# Buckling of a clamped microbeam: the pinned-end slip

**Result.** A beam of length $L$ and thickness $t$, clamped at both ends and compressed by a strain $e$ while straight, has the buckling threshold and midpoint deflection

$$e_c=\frac{\pi^2t^2}{3L^2},\qquad A=\frac{2L}{\pi}\sqrt{e-e_c}\quad(e\ge e_c).\tag{1}$$

**Premises.** The beam is uniform, initially straight and linearly elastic, with Young's modulus $E$, width $b$ ($t<b\ll L$) and $I=bt^3/12$. Anchors are rigid, strains and slopes small. The Euler–Bernoulli energy of a deflection $w(x)$ is

$$U=\frac{EI}{2}\int_0^L w''^2dx+\frac{EbtL}{2}(e-s)^2,\qquad s=\frac1{2L}\int_0^L w'^2dx.$$

It is stationary when

$$EIw''''+Pw''=0,\qquad P=Ebt\,(e-s),\tag{2}$$

with $P$ positive in compression. Clamping means $w=w'=0$ at both ends.

## A wrong attempt

1. Take the buckling load as $P_p=\pi^2EI/L^2$.
2. Divide by $Ebt$ to get the threshold $e_p=\pi^2t^2/(12L^2)$.
3. The shape $w=\tfrac A2[1-\cos(2\pi x/L)]$ fits the clamps and gives $s=\pi^2A^2/(4L^2)$.
4. Setting $P=P_p$ gives $s=e-e_p$, hence the **wrong** amplitude $A_p=(2L/\pi)\sqrt{e-e_p}$.

## The symptom

Substituting this load and shape into (2) leaves

$$EIw''''+P_pw''=-\frac{6\pi^4EIA}{L^4}\cos\frac{2\pi x}{L}\ne0.$$

The supposed buckled beam is out of equilibrium.

## The faulty line

Step 1 uses the load for pinned ends, $w=w''=0$. Its mode, $\sin(\pi x/L)$, has nonzero end slopes, which clamps forbid.

## The mended derivation

Multiplying (2) by $w$ and integrating by parts gives $EI\int w''^2dx=P\int w'^2dx$, so a bent equilibrium needs $P>0$. With $k^2=P/(EI)$, the solution clamped at $x=0$ is

$$w=c_1(1-\cos kx)+c_2(kx-\sin kx).$$

Clamping at $x=L$ requires, with $u=kL$,

$$\begin{vmatrix}1-\cos u&u-\sin u\\ \sin u&1-\cos u\end{vmatrix}=4\sin\frac u2\left(\sin\frac u2-\frac u2\cos\frac u2\right)=0.$$

The bracket starts from zero and has derivative $(u/4)\sin(u/2)$, so it is positive for $0<u\le2\pi$. The first positive root is therefore $u=2\pi$, giving

$$P_c=\frac{4\pi^2EI}{L^2},\qquad e_c=\frac{P_c}{Ebt}=\frac{\pi^2t^2}{3L^2}.$$

Every bent equilibrium has $P\ge P_c$ and $s>0$, so the beam stays flat for $e\le e_c$. At $u=2\pi$, $w(L)=0$ forces $c_2=0$, leaving the shape of step 3. Then (2) gives $\pi^2A^2/(4L^2)=e-e_c$, which proves (1). This state, deflected up or down, lies below the flat one in energy by $EbtL(e-e_c)^2/2$.

## Size of the error

Take a model bridge of thermal silicon dioxide, 1 µm thick, released from a thick silicon substrate that fixes the anchor spacing. Assume the oxide is stress-free at growth, then cools by $\Delta T$ = 1000 K, with an assumed expansion coefficient $\alpha_{\rm ox}$ = 0.5 ppm/K. Silicon's $\alpha_{\rm Si}$ = 2.6 ppm/K (compiled value at 293 K, Kaye and Laby) is assumed constant throughout. The model's strain is $e=(\alpha_{\rm Si}-\alpha_{\rm ox})\Delta T$ = 0.0021.

| $L$ (µm) | Wrong $e_p$ | Correct $e_c$ | Wrong $A_p$ (µm) | Correct $A$ (µm) |
|---|---|---|---|---|
| 30 | 9.14 × 10⁻⁴ | 0.00366 | 0.658 | 0 (flat) |
| 50 | 3.29 × 10⁻⁴ | 0.00132 | 1.34 | 0.891 |
| 100 | 8.22 × 10⁻⁵ | 3.29 × 10⁻⁴ | 2.86 | 2.68 |

The wrong threshold is four times too small. It halves the critical length $L_c=\pi t/\sqrt{3e}$, from 39.6 µm to 19.8 µm, so flat bridges between these lengths are predicted to buckle. Above the true threshold,

$$\frac{A_p}{A}=\sqrt{\frac{e-e_c/4}{e-e_c}},$$

an overestimate of 50% at 50 µm and 6.7% at 100 µm.

The plot below shows both amplitudes against $L$ for the model bridge, with $t$ = 1 µm and $e$ = 0.0021 held fixed. The wrong curve leaves zero at $L_c/2$ = 19.8 µm, while the clamped beam stays flat up to $L_c$ = 39.6 µm. The gap is widest at $L_c$ and narrows for longer bridges, where $e$ far exceeds both thresholds.

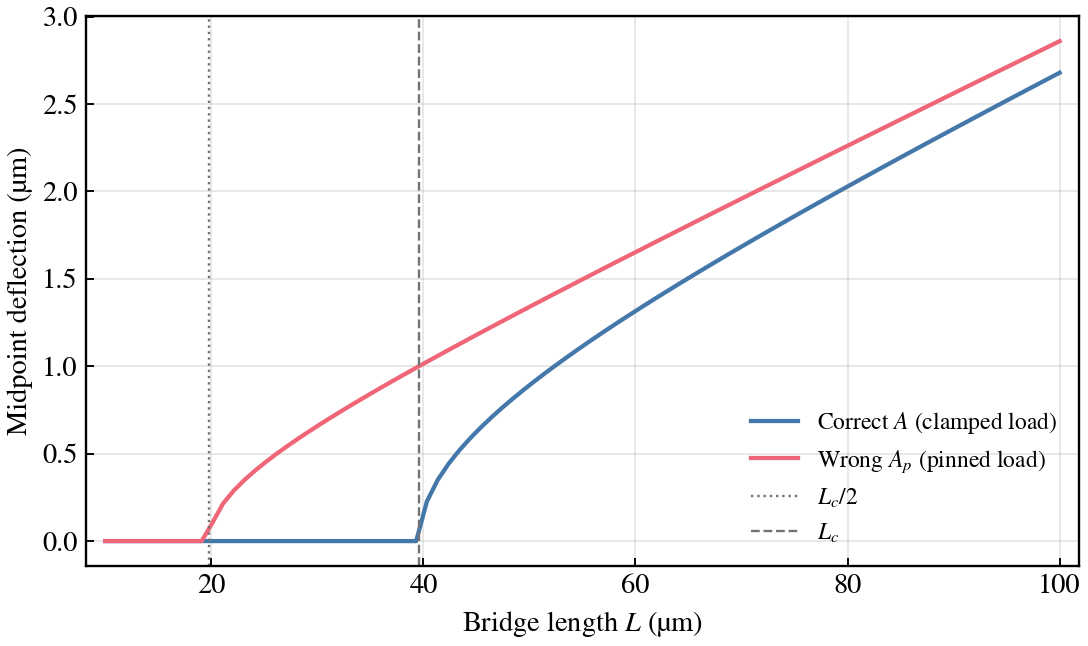

